Worked problem: one fluxon in an annular Josephson junction

Problem

An annular Nb/AlOx/Nb junction of mean diameter D = 100 µm holds one trapped fluxon in zero applied field. Describe it by a model with the following assumed parameters, so that all numerical results are the model's:

ring width w = 3 µm
critical current density j_c = 1000 A/cm²
barrier thickness t_b = 2 nm and relative permittivity ε = 10
London depth of each electrode λ_L = 90 nm
shunt damping α = 0.02 and surface damping β = 0.01, both defined below

Take the electrodes thick compared with λ_L, the phase uniform across the width, and the bias current I spread evenly over the ring.

(a) Find the Josephson length, the plasma frequency and the Swihart velocity.
(b) Derive the steady fluxon velocity from the energy balance to first order in bias and damping.
(c) Find the velocity and dc voltage at I = 0.5 mA, with and without surface damping.
(d) Find the shape and limiting voltages of the zero-field steps.

Solution

(a) Let X be the arc length, L = πD the circumference and Φ₀ = h/2e. The phase difference φ gives the voltage of the upper electrode relative to the lower, V = (Φ₀/2π)∂φ/∂t. The junction has capacitance C = εε₀/t_b and shunt conductance g per unit area. The electrode pair has inductance μ₀d per square, with d = 2λ_L + t_b, in parallel with a resistance R_s per square. The sheet current in the upper electrode is then

K = −(Φ₀/(2πμ₀d)) ∂φ/∂X − (1/R_s) ∂V/∂X,

and charge conservation requires

C ∂V/∂t + gV + j_c sin φ + ∂K/∂X = I/(wL).

Introduce x = X/λ_J and τ = ω_p t, where

λ_J = [Φ₀/(2πμ₀d j_c)]^(1/2), ω_p = [2πj_c/(Φ₀C)]^(1/2).

Division by j_c gives the perturbed sine-Gordon equation, with subscripts x and τ denoting derivatives:

φ_ττ − φ_xx + sin φ = γ − αφ_τ + βφ_xxτ. (1)

Here α = g/(ω_p C), β = μ₀dω_p/R_s and γ = I/I_c, with I_c = j_c wL. The unit of velocity is the Swihart velocity

c₀ = λ_J ω_p = (μ₀dC)^(−1/2) = c[t_b/(εd)]^(1/2).

With d = 182 nm and C = 0.0443 F/m², we obtain λ_J = 12.0 µm, ω_p = 8.28 × 10¹¹ s⁻¹ and c₀ = 9.94 × 10⁶ m/s. The circumference is L = 314 µm, or ℓ = L/λ_J = 26.2 in reduced units, and I_c = 9.42 mA.

(b) One trapped fluxon means that φ winds by 2π around the ring. Orient x so that φ(x + ℓ) = φ(x) − 2π. For ℓ ≫ 1 we use the kink of the infinite line, which solves (1) with zero right side:

φ = 4 arctan e^(−ξ), ξ = Γ(x − uτ), Γ = (1 − u²)^(−1/2).

Its velocity is uc₀. For α, β, γ ≪ 1 we take this kink as the zeroth-order solution and determine u from the energy balance to first order in these parameters.

The reduced energy is H = ∫(φ_τ²/2 + φ_x²/2 + 1 − cos φ)dx. Differentiate it, insert (1) and integrate by parts. The boundary terms cancel because the derivatives of φ are periodic, leaving

dH/dτ = ∫(γφ_τ − αφ_τ² − βφ_xτ²)dx. (2)

For the kink, φ_τ = 2uΓ sech ξ and φ_xτ = −2uΓ² sech ξ tanh ξ. Over the infinite line, sech ξ, sech²ξ and sech²ξ tanh²ξ integrate to π, 2 and 2/3. With dx = dξ/Γ,

dH/dτ = 2πγu − 8αu²Γ − (8/3)βu²Γ³. (3)

In steady motion H is constant. For a moving kink this gives the McLaughlin–Scott balance

πγ/4 = u(1 − u²)^(−1/2) [α + β/(3(1 − u²))]. (4)

In terms of p = uΓ, for which Γ² = 1 + p² and u = p/(1 + p²)^(1/2), it is a cubic:

(β/3)p³ + (α + β/3)p = πγ/4.

The left side increases monotonically, so each bias has a single real root. Put p = 2s sinh θ with s² = 1/3 + α/β. The identity sinh 3θ = 4 sinh³θ + 3 sinh θ then yields

p = 2s sinh[(1/3) arsinh(3πγ/(8βs³))]. (5)

For β = 0 the balance is linear, p = πγ/(4α), and for positive bias

u = [1 + (4α/(πγ))²]^(−1/2). (6)

(c) Each revolution takes a time L/(uc₀) and advances the phase at every point by 2π. The dc voltage is therefore

V̄ = Φ₀uc₀/L = uV₁, V₁ = Φ₀c₀/L = 65.4 µV. (7)

At the stated current, γ = (0.5 mA)/(9.42 mA) = 0.0531. With s = 1.53, equation (5) gives p = 1.40, so that Γ = 1.72 and u = 0.813. Hence

uc₀ = 8.08 × 10⁶ m/s, V̄ = 53.2 µV.

The fluxon circulates at 25.7 GHz and absorbs the power IV̄ = 26.6 nW. By (3), surface damping dissipates the fraction βΓ²/(3α + βΓ²) = 0.330 of it. Without surface damping, (6) gives the larger values u = 0.902, uc₀ = 8.96 × 10⁶ m/s and V̄ = 59.0 µV.

(d) Equations (5) and (7) trace the step of the trapped fluxon:

I = 0.1 mA: u = 0.331, V̄ = 21.7 µV
I = 0.25 mA: u = 0.632, V̄ = 41.3 µV
I = 0.5 mA: u = 0.813, V̄ = 53.2 µV
I = 1.0 mA: u = 0.907, V̄ = 59.3 µV

For u ≪ 1, equation (4) is linear and the step starts with the resistance

V̄/I = πV₁/[4I_c(α + β/3)] = 0.234 Ω.

As u approaches 1, the current in (4) rises ever more steeply while the voltage stays below V₁.

The step of the trapped fluxon, traced in part (d) by equations (5) and (7), is plotted as V̄ against I for α = 0.02 and β = 0.01, together with the four listed values and the result (6) for β = 0. Both curves start linearly and flatten toward the same limit V₁ = 65.4 µV as the fluxon approaches the Swihart velocity. Surface damping lowers the voltage at every bias, at I = 0.5 mA from 59.0 to 53.2 µV.

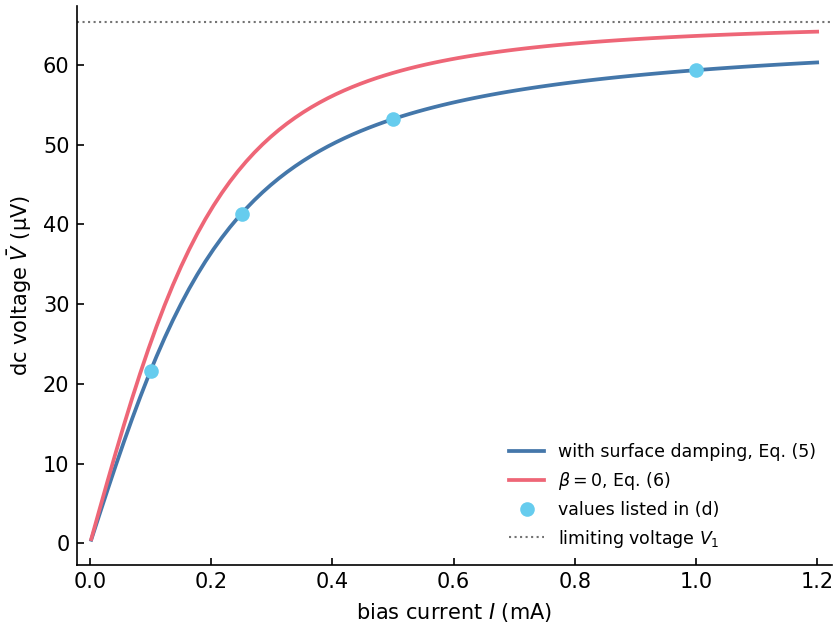

An antifluxon has the opposite winding and is driven the opposite way, so it advances the phase in the same sense as a fluxon. Treat n kinks of either kind as independent, omitting their interaction and collision losses. Each then obeys (4), and the zero-field steps are

V̄ = nΦ₀uc₀/L.

The winding of the ring fixes the number of fluxons minus the number of antifluxons at one, so further kinks enter in pairs and n = 1, 3, 5, … The first three steps of the model have the limiting voltages nV₁ = 65.4, 196 and 327 µV.